# Envelope width of a white-light interferogram

## Geometry, spectrum and the quantity sought

A two-beam interferometer divides the light of a broadband source between a reference mirror and a sample, recombines the two reflected waves and records their mean intensity. The field is taken as a complex scalar $E(t)$ whose component of angular frequency $\omega$ varies as $e^{-i\omega t}$. Its units are such that the intensity is the mean of $|E|^2$, and the detector responds equally to all frequencies. The light meets both reflectors at normal incidence, which is the limit of low numerical aperture. The part of the path that changes with the position of the sample lies in a medium of refractive index 1, and all wavelengths are vacuum wavelengths.

The height $z$ of the sample surface is measured toward the objective from the plane at which the two arms have equal optical length. Raising the surface by $z$ shortens the incoming path by $z$ and the returning path by $z$ again. The optical path difference $L$, reference minus sample, and the corresponding delay $\tau$ are therefore

$$L=2z,\qquad \tau=\frac{L}{c}=\frac{2z}{c}. \tag{1}$$

The field at the detector is the sum of two copies of the source field,

$$E_d(t)=r_s\,E(t)+r_r\,E(t-\tau). \tag{2}$$

The complex factors $r_s$ and $r_r$ contain the beam splitter and the reflection in the sample arm and the reference arm, and they are taken as independent of frequency. For a source of mean intensity $P$ we define

$$I_0=P\left(|r_s|^2+|r_r|^2\right),\qquad V=\frac{2|r_s r_r|}{|r_s|^2+|r_r|^2},\qquad \varphi=\arg r_r-\arg r_s .$$

Each derivation below brings the recorded intensity into the form

$$I=I_0\left[1+V\,g\,\cos(\omega_0\tau+\varphi)\right], \tag{3}$$

where $\omega_0$ is the centre frequency and $g$ is a positive function of the delay that equals 1 at $\tau=0$. This function is the **envelope**. It multiplies the amplitude of the fringes, and all widths of the interferogram refer to $g$ itself and not to its square. Its full width at half maximum (FWHM) is written $W_\tau$, $W_L$ or $W_z$ according to whether delay, path difference or height is the variable.

The power spectrum of the source, normalised to unit area, is a Gaussian in frequency:

$$S(\omega)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{\Omega^2}{2\sigma^2}\right),\qquad \Omega=\omega-\omega_0 . \tag{4}$$

It falls to half its peak at $\Omega=\pm\sigma\sqrt{2\ln2}$, so its FWHM is $\Delta\omega=\sigma\sqrt{8\ln2}$. The centre wavelength $\lambda$ and the bandwidth $\Delta\lambda$ are defined as the midpoint and the separation of the two half-power wavelengths:

$$\omega_0\pm\frac{\Delta\omega}{2}=\frac{2\pi c}{\lambda\mp\Delta\lambda/2}.$$

The difference and the half sum of these two equations give

$$\Delta\omega=\frac{2\pi c\,\Delta\lambda}{\lambda^2-\Delta\lambda^2/4},\qquad \omega_0=\frac{2\pi c\,\lambda}{\lambda^2-\Delta\lambda^2/4},\qquad \frac{\omega_0}{\Delta\omega}=\frac{\lambda}{\Delta\lambda}. \tag{5}$$

Integrals over frequency are extended over the whole real axis. The share of the power that (4) places at negative frequencies is $\tfrac12\operatorname{erfc}(\omega_0/\sqrt2\,\sigma)$. Because $\operatorname{erfc}x\le e^{-x^2}$ for $x\ge0$, this share is at most $\tfrac12\,2^{-4(\lambda/\Delta\lambda)^2}$, which tends to zero in the narrow-band limit $\Delta\lambda\ll\lambda$.

## First derivation: a sum of monochromatic fringe patterns

### The intensities of different frequencies add

Write the source field as a sum of monochromatic lines at frequencies $\omega_j$ with spacing $\delta\omega$,

$$E(t)=\sum_j e_j\,e^{-i\omega_j t},\qquad |e_j|^2=P\,S(\omega_j)\,\delta\omega ,$$

with arbitrary phases of the amplitudes $e_j$. A delay $\tau$ multiplies line $j$ by $e^{i\omega_j\tau}$, so (2) becomes

$$E_d(t)=\sum_j e_j\left(r_s+r_r e^{i\omega_j\tau}\right)e^{-i\omega_j t}.$$

In $|E_d|^2$ the product of lines $j$ and $k$ carries the factor $e^{-i(\omega_j-\omega_k)t}$. Its average over a time long compared with $1/\delta\omega$ tends to zero for $j\ne k$ and is 1 for $j=k$. The mean intensity is thus the sum of the intensities of the separate lines, and line $j$ contributes $|e_j|^2$ times

$$\left|r_s+r_r e^{i\omega_j\tau}\right|^2=|r_s|^2+|r_r|^2+2|r_sr_r|\cos(\omega_j\tau+\varphi). \tag{6}$$

Letting $\delta\omega\to0$ after the time average turns the sum into an integral:

$$I=I_0\left[1+V\operatorname{Re}\left(e^{i\varphi}\gamma(\tau)\right)\right],\qquad \gamma(\tau)=\int S(\omega)\,e^{i\omega\tau}\,d\omega . \tag{7}$$

At $\tau=0$ all the patterns (6) have the same phase and $\gamma=1$. At any other delay their phases are spread in proportion to their frequencies, and the amplitude of the summed fringe is reduced by the factor $|\gamma(\tau)|$.

### The integral over the Gaussian spectrum

Insert (4) in (7) and introduce the variables $u=\Omega/\sigma$ and $q=\sigma\tau$. The centre frequency comes out as a phase factor:

$$\gamma(\tau)=e^{i\omega_0\tau}\,G(q),\qquad G(q)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-u^2/2}\,e^{iqu}\,du .$$

Expand $e^{iqu}$ in powers of $q$. Every partial sum of the integrand is bounded in modulus by the integrable function $e^{|qu|-u^2/2}$, so dominated convergence permits integration term by term:

$$G(q)=\sum_{k=0}^{\infty}\frac{(iq)^k}{k!}\,m_k,\qquad m_k=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}u^k e^{-u^2/2}\,du .$$

The odd moments vanish because their integrands are odd. For the even moments, write $u\,e^{-u^2/2}=-\frac{d}{du}e^{-u^2/2}$ and integrate by parts, which gives $m_{2n}=(2n-1)\,m_{2n-2}$. Starting from $m_0=1$,

$$m_{2n}=1\cdot3\cdots(2n-1)=\frac{(2n)!}{2^n\,n!}.$$

The factor $(2n)!$ cancels in the series, and what remains is an exponential series:

$$G(q)=\sum_{n=0}^{\infty}\frac{1}{n!}\left(-\frac{q^2}{2}\right)^n=e^{-q^2/2}. \tag{8}$$

Since $G$ is real and positive, (7) has the form (3), with the envelope

$$g=\exp\left(-\frac{\sigma^2\tau^2}{2}\right)=\exp\left(-\frac{2\sigma^2z^2}{c^2}\right). \tag{9}$$

### The width

The envelope equals $\tfrac12$ at $\tau=\pm\sqrt{2\ln2}/\sigma$. With $\sigma=\Delta\omega/\sqrt{8\ln2}$, the distance between these two delays is

$$W_\tau=\frac{2\sqrt{2\ln2}}{\sigma}=\frac{8\ln2}{\Delta\omega}.$$

Equation (1) gives $W_L=cW_\tau$ and $W_z=cW_\tau/2$, and (5) converts the frequency width to wavelengths:

$$W_z=\frac{4\ln2\;c}{\Delta\omega}=\frac{2\ln2}{\pi}\,\frac{\lambda^2}{\Delta\lambda}\left[1-\left(\frac{\Delta\lambda}{2\lambda}\right)^2\right]. \tag{10}$$

For $\Delta\lambda\ll\lambda$ the bracket tends to 1, and

$$\boxed{\,W_z=\frac{2\ln2}{\pi}\,\frac{\lambda^2}{\Delta\lambda},\qquad W_L=2W_z=\frac{4\ln2}{\pi}\,\frac{\lambda^2}{\Delta\lambda}\,} \tag{11}$$

The coefficient in the height width is $2\ln2/\pi$ = 0.441. The width in height is half the width in path difference because the light covers the height twice.

How far can the surface move before the fringes fade? The figure shows the envelope (9) against height at a fixed centre wavelength $\lambda$ = 1300 nm for the bandwidths $\Delta\lambda$ = 40, 80 and 160 nm, with vertical lines at the half-maximum points of the middle curve, which lie $W_z$ = 9.31 µm apart. Each doubling of the bandwidth leaves the peak at 1 and very nearly halves the width, as (11) predicts.

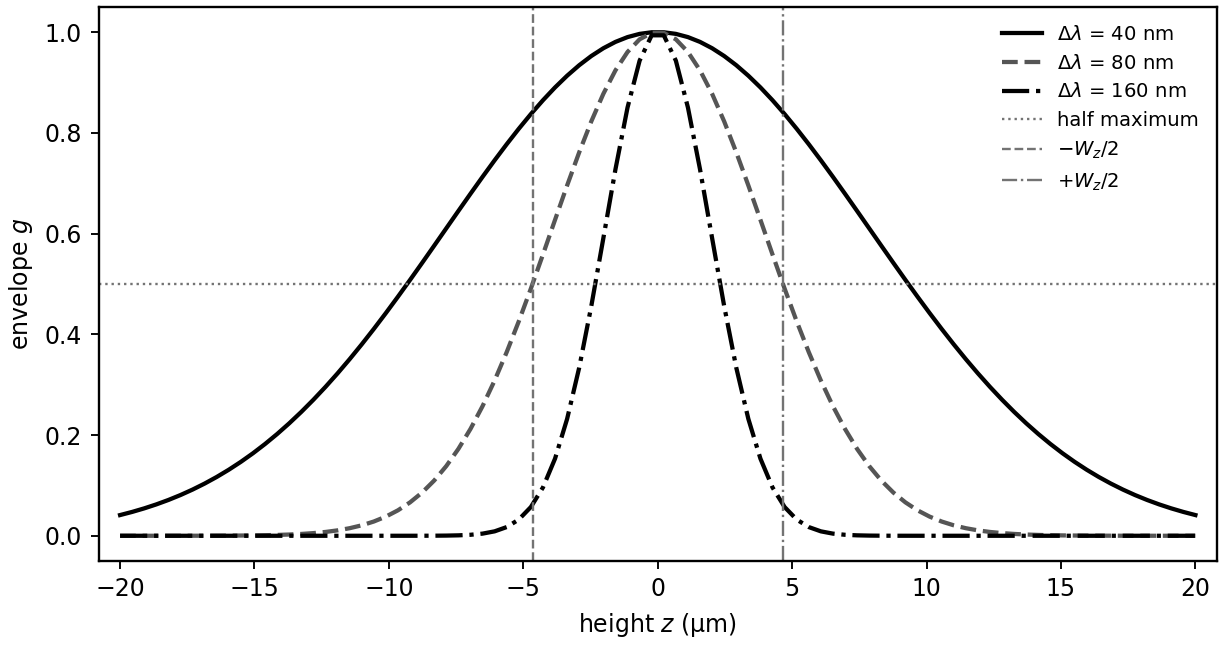

## Second derivation: the overlap of a wave packet with its echo

### A random train of packets

Model the source in the time domain as an emitter of identical wave packets,

$$p(t)=a(t)\,e^{-i\omega_0t},\qquad a(t)=\exp\left(-\frac{t^2}{2T^2}\right),$$

where the duration parameter $T$ is for the moment free. Packet $j$ leaves at time $t_j$ with phase $\chi_j$, so that

$$E(t)=\sum_j e^{i\chi_j}\,p(t-t_j).$$

The emission times are spread uniformly at a mean rate $R$. The phases are uniform between 0 and $2\pi$, independent of one another and independent of the times. The detector is taken to read the mean of $|E_d|^2$ over this ensemble.

By (2), each packet reaches the detector as a pair, one copy from each arm:

$$E_d(t)=\sum_j e^{i\chi_j}f(t-t_j),\qquad f(t)=r_s\,p(t)+r_r\,p(t-\tau).$$

A product of two different packets in $|E_d|^2$ carries the factor $e^{i(\chi_j-\chi_k)}$, whose mean is zero. Each packet therefore contributes to the mean intensity through interference with its own copy and with no other. The mean number of packets emitted in an interval $dt_j$ is $R\,dt_j$, which turns the remaining sum into an integral over the emission time:

$$I=R\int_{-\infty}^{\infty}|f(t)|^2\,dt .$$

The same argument applied to the source field gives $P=R\int a^2\,dt=R\sqrt\pi\,T$.

### The overlap integral

The square $|f|^2$ consists of two direct terms and a cross term. The direct terms do not depend on $\tau$ after integration, and together they give $I_0$. The cross term is $2\operatorname{Re}[r_s^*r_r\,p^*(t)\,p(t-\tau)]$, in which

$$p^*(t)\,p(t-\tau)=a(t)\,a(t-\tau)\,e^{i\omega_0\tau}.$$

The intensity thus has the form (3), and the envelope is the normalised overlap of the packet with its displaced copy:

$$g=\frac{\int a(t)\,a(t-\tau)\,dt}{\int a(t)^2\,dt}. \tag{12}$$

Measure time from the midpoint between the two copies, $t'=t-\tau/2$. Then $t^2+(t-\tau)^2=2t'^2+\tau^2/2$, and

$$a(t)\,a(t-\tau)=\exp\left(-\frac{\tau^2}{4T^2}\right)a(t')^2 .$$

The product of the two copies is the undisplaced profile $a^2$, centred at the midpoint and reduced by a factor that does not depend on time. The integrals in (12) cancel and leave

$$g=\exp\left(-\frac{\tau^2}{4T^2}\right),\qquad W_\tau=4T\sqrt{\ln2}. \tag{13}$$

The power profile $a^2$ of one packet has the FWHM $t_p=2T\sqrt{\ln2}$. Hence $W_\tau=2t_p$, and by (1) $W_z=c\,t_p$: in this model the width of the envelope in height equals the length of a packet in space.

### The packet duration that matches the bandwidth

The parameter $T$ is fixed by requiring the train to have the stated bandwidth. Define

$$A(\Omega)=\int_{-\infty}^{\infty}a(t)\,e^{i\Omega t}\,dt .$$

The packets emitted during a long interval $D$ have the joint Fourier amplitude $A(\Omega)\sum_j e^{i\chi_j+i\omega t_j}$. The random phases again remove the cross terms, so its mean square is $RD\,|A(\Omega)|^2$. The power spectrum of the train therefore has the shape of $|A|^2$.

The packet obeys the differential equation $da/dt=-t\,a/T^2$. Multiply it by $e^{i\Omega t}$ and integrate over time. Integration by parts turns the left side into $-i\Omega A$. On the right side $\int t\,a\,e^{i\Omega t}dt=-i\,dA/d\Omega$. The transformed equation and its solution are

$$\frac{dA}{d\Omega}=-\Omega T^2A,\qquad |A(\Omega)|^2=|A(0)|^2\,e^{-\Omega^2T^2}. \tag{14}$$

The train has a Gaussian power spectrum centred on $\omega_0$, as required, with half-power points at $\Omega=\pm\sqrt{\ln2}/T$. Its FWHM equals $\Delta\omega$ when

$$T=\frac{2\sqrt{\ln2}}{\Delta\omega}.$$

Substitution in (13) gives $W_\tau=8\ln2/\Delta\omega$, and so

$$W_z=\frac{cW_\tau}{2}=\frac{4\ln2\;c}{\Delta\omega}.$$

With (5) this is (10), and for $\Delta\lambda\ll\lambda$ it is (11). The two routes agree on the whole curve as well as on its width, because (14) identifies $\sigma^2=1/(2T^2)$ and this turns (13) into (9).

## What each route assumes

### Premises of the first route

The first route removes the cross terms by averaging over time. It needs a field with a steady line spectrum and an averaging time long compared with the beat periods of the lines. It places no condition on the phases of the lines, and hence none on how the light is arranged in time. The Gaussian form enters after (7), so (7) holds for any spectrum of finite power. Under the premises of this route, two sources with the same power spectrum give the same interferogram.

### Premises of the second route

The second route removes the cross terms by averaging over random phases. It needs identical packets, a uniform emission rate, independent phases and a detector that reads the ensemble mean. It does not resolve the interferogram into frequencies and uses neither (7) nor (8). The spectrum enters at the last step, to fix $T$. The rate $R$ cancels from (12), so the result holds whether or not successive packets overlap.

This route also assumes a real profile $a(t)$, which means a packet with a constant carrier frequency. The effect of that premise follows from replacing the profile by the chirped one,

$$a(t)=\exp\left[-\frac{(1+ib)\,t^2}{2T^2}\right],$$

with $b$ real. The power profile $|a|^2$, and with it $t_p$, is unchanged. The product in the overlap becomes

$$a^*(t)\,a(t-\tau)=\exp\left(-\frac{t'^2}{T^2}-\frac{\tau^2}{4T^2}+\frac{i\,b\,\tau\,t'}{T^2}\right),$$

and its integral follows from (8) with $q=b\tau/(\sqrt2\,T)$. In the differential equation (14), $T^2$ is replaced by $T^2/(1+ib)$. The envelope and the spectrum are then

$$g=\exp\left[-\frac{(1+b^2)\,\tau^2}{4T^2}\right],\qquad |A|^2\propto\exp\left(-\frac{\Omega^2T^2}{1+b^2}\right).$$

The envelope is narrower by the factor $\sqrt{1+b^2}$ and the spectrum is wider by the same factor, so $W_\tau\,\Delta\omega=8\ln2$ still holds. The equality $W_z=c\,t_p$ thus depends on the absence of chirp, whereas (10) holds for every $b$.

### Premises shared by both routes

**A narrow Gaussian spectrum.** Both routes use a spectrum that is Gaussian in frequency. Apart from the negative-frequency share bounded above, narrowness enters in the step from (10) to (11). Equation (10) lies below (11) by the fraction $(\Delta\lambda/2\lambda)^2$.

**Arms with equal dispersion.** Equation (2) takes $\varphi$ to be independent of frequency. Suppose instead that the reference wave gains, relative to the sample wave, the extra phase $\psi_1\Omega+\psi_2\Omega^2/2$. This phase adds to $\omega\tau$ in (6) and (7), and the integral $G$ is replaced by

$$\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-\alpha u^2/2+iqu}\,du=\frac{1}{\sqrt\alpha}\exp\left(-\frac{q^2}{2\alpha}\right),$$

where $\alpha=1-i\sigma^2\psi_2$ and $q=\sigma(\tau+\psi_1)$. For real positive $\alpha$ this identity is (8) with $u$ rescaled, and it extends to $\operatorname{Re}\alpha>0$ because both sides are analytic there. Its modulus is

$$|\gamma|=\left(1+\sigma^4\psi_2^2\right)^{-1/4}\exp\left[-\frac{\sigma^2(\tau+\psi_1)^2}{2\left(1+\sigma^4\psi_2^2\right)}\right]. \tag{15}$$

The linear term shifts the envelope without changing its width. The quadratic term lowers the peak and multiplies the width by $\sqrt{1+\sigma^4\psi_2^2}$, so (11) requires $|\psi_2|\ll1/\sigma^2$.

**A medium of index 1.** Suppose that the reflecting surface lies inside a lossless medium whose entrance face is fixed. Let the wavenumber in the medium be $k_0+n_g\Omega/c$, where $n_g$ is the group index. A displacement $z$ of the surface then changes the phase by $2k_0z+2n_g\Omega z/c$. The first term does not depend on frequency and leaves the envelope alone, while the second replaces $z$ by $n_gz$ in (9). The width with respect to the position of the surface within the medium is $W_z/n_g$.

**Low numerical aperture.** Let the illumination consist of mutually incoherent plane waves with the same spectrum and the same $r_s$ and $r_r$, at angles $\theta$ up to the aperture limit $\sin\theta=\mathrm{NA}$. The normal component of the wave vector is $\mu\,\omega/c$ with $\mu=\cos\theta$, so each wave sees the delay $\mu\tau$. The intensities add, and the envelope becomes

$$g_{\mathrm{NA}}(\tau)=\left|\left\langle g(\mu\tau)\,e^{i\omega_0\mu\tau}\right\rangle\right|,\qquad \mu_0\le\mu\le1,\qquad \mu_0=\sqrt{1-\mathrm{NA}^2}.$$

The brackets denote an average with the non-negative weights of the illumination, and the peak value is still $g_{\mathrm{NA}}(0)=1$.

The modulus of an average cannot exceed the largest modulus in it, so $g_{\mathrm{NA}}(\tau)\le g(\mu_0\tau)$. The envelope is therefore below one half for $|\tau|>W_\tau/(2\mu_0)$. For a bound from the other side, take $|\tau|\le W_\tau/2$. The phases $\omega_0\mu\tau$ then differ from the middle of their range by at most

$$\delta=\frac{\omega_0W_\tau(1-\mu_0)}{4}=2\ln2\,\frac{\lambda}{\Delta\lambda}\,(1-\mu_0).$$

For $\delta<\pi/3$, projecting every term on the direction of the middle phase and using $g(\mu\tau)\ge g(\tau)$ gives $g_{\mathrm{NA}}\ge g(\tau)\cos\delta$. Since $g(\tau)=2^{-(2\tau/W_\tau)^2}$, this exceeds one half when $(2\tau/W_\tau)^2<1+\log_2\cos\delta$. The height width $W_{\mathrm{NA}}$ at finite aperture is thus enclosed by

$$\sqrt{1+\log_2\cos\delta}\;\le\;\frac{W_{\mathrm{NA}}}{W_z}\;\le\;\frac{1}{\mu_0}. \tag{16}$$

To lowest order in the aperture, $\delta=\ln2\,(\lambda/\Delta\lambda)\,\mathrm{NA}^2$. Both bounds therefore approach 1 when $\mathrm{NA}^2\ll\Delta\lambda/\lambda$, which is a sufficient condition for the aperture to count as low.

## An infrared source on the floor of a deep silicon trench

Take a source with $\lambda$ = 1300 nm and $\Delta\lambda$ = 80 nm. The trench is modelled as an open recess of assumed depth $d$ = 50 µm with index 1 inside. Its floor and the surrounding top surface are flat mirrors with frequency-independent reflection factors, and its walls return no light. These factors enter $I_0$, $V$ and $\varphi$ but not $g$, so no optical constant of silicon is needed for the width.

By (3), the fringes repeat in height with the period $\Lambda=\pi c/\omega_0$. Equations (5) and (10) then give the number of fringes within the FWHM as $W_z/\Lambda=(4\ln2/\pi)\,\lambda/\Delta\lambda$.

| Quantity | Value |
|---|---|
| Frequency bandwidth $\Delta\omega/2\pi$ | 14.2 THz |
| Duration $t_p$ of an unchirped packet | 31.1 fs |
| Height width $W_z$ from (10) | 9.313 µm |
| Height width $W_z$ from (11) | 9.322 µm |
| Path-difference width $W_L$ from (11) | 18.64 µm |
| Fringe period $\Lambda$ | 649 nm |
| Fringes within the FWHM | 14.3 |

The two values of $W_z$ differ by 0.095 per cent. For an assumed numerical aperture of 0.1, $\delta$ is 0.113 rad, and (16) confines the width to between 0.9954 and 1.005 times $W_z$. The dispersion scale in (15) is $1/\sigma^2$ = 696 fs².

Let the wafer be raised through a scan distance $s$, so that the top surface is at $z=s$ and the floor at $z=s-d$. If the detector collects light from both, their mutual interference does not depend on $s$, and each interferes separately with the reference wave. The part of the signal that varies with $s$ is then a sum of two fringe patterns with envelopes proportional to

$$2^{-4s^2/W_z^2}\qquad\text{and}\qquad\rho\;2^{-4(s-d)^2/W_z^2},$$

where $\rho$ is the ratio of the floor amplitude to the top amplitude. The two envelopes have the same width, and their peaks are a distance $d$ apart. At the peak of the floor envelope, the tail of the top envelope is at most a fraction $\eta$ of that peak when $2^{-4d^2/W_z^2}\le\eta\rho$, that is, when

$$d\ge\frac{W_z}{2}\sqrt{\log_2\frac{1}{\eta\rho}} .$$

With an assumed $\rho$ = 0.05 and a chosen $\eta$ = 0.01, the least depth is 15.4 µm, and the model trench of depth 50 µm meets the condition.

The floor can also be treated as a mirror seen from the back of the wafer. The photon energy at the shorter half-power wavelength is 0.984 eV, below the silicon band gap of 1.12 eV at 300 K (compiled value, Wing 2021). Model the substrate as lossless, with a wavenumber linear in frequency and an assumed group index $n_g$ = 3.6. In this model the envelope has the width $W_z/n_g$ = 2.59 µm with respect to the position of the floor inside the substrate. A scan of the whole wafer changes the path in the medium of index 1 and leaves the path in the substrate fixed, so the width with respect to that scan remains 9.31 µm.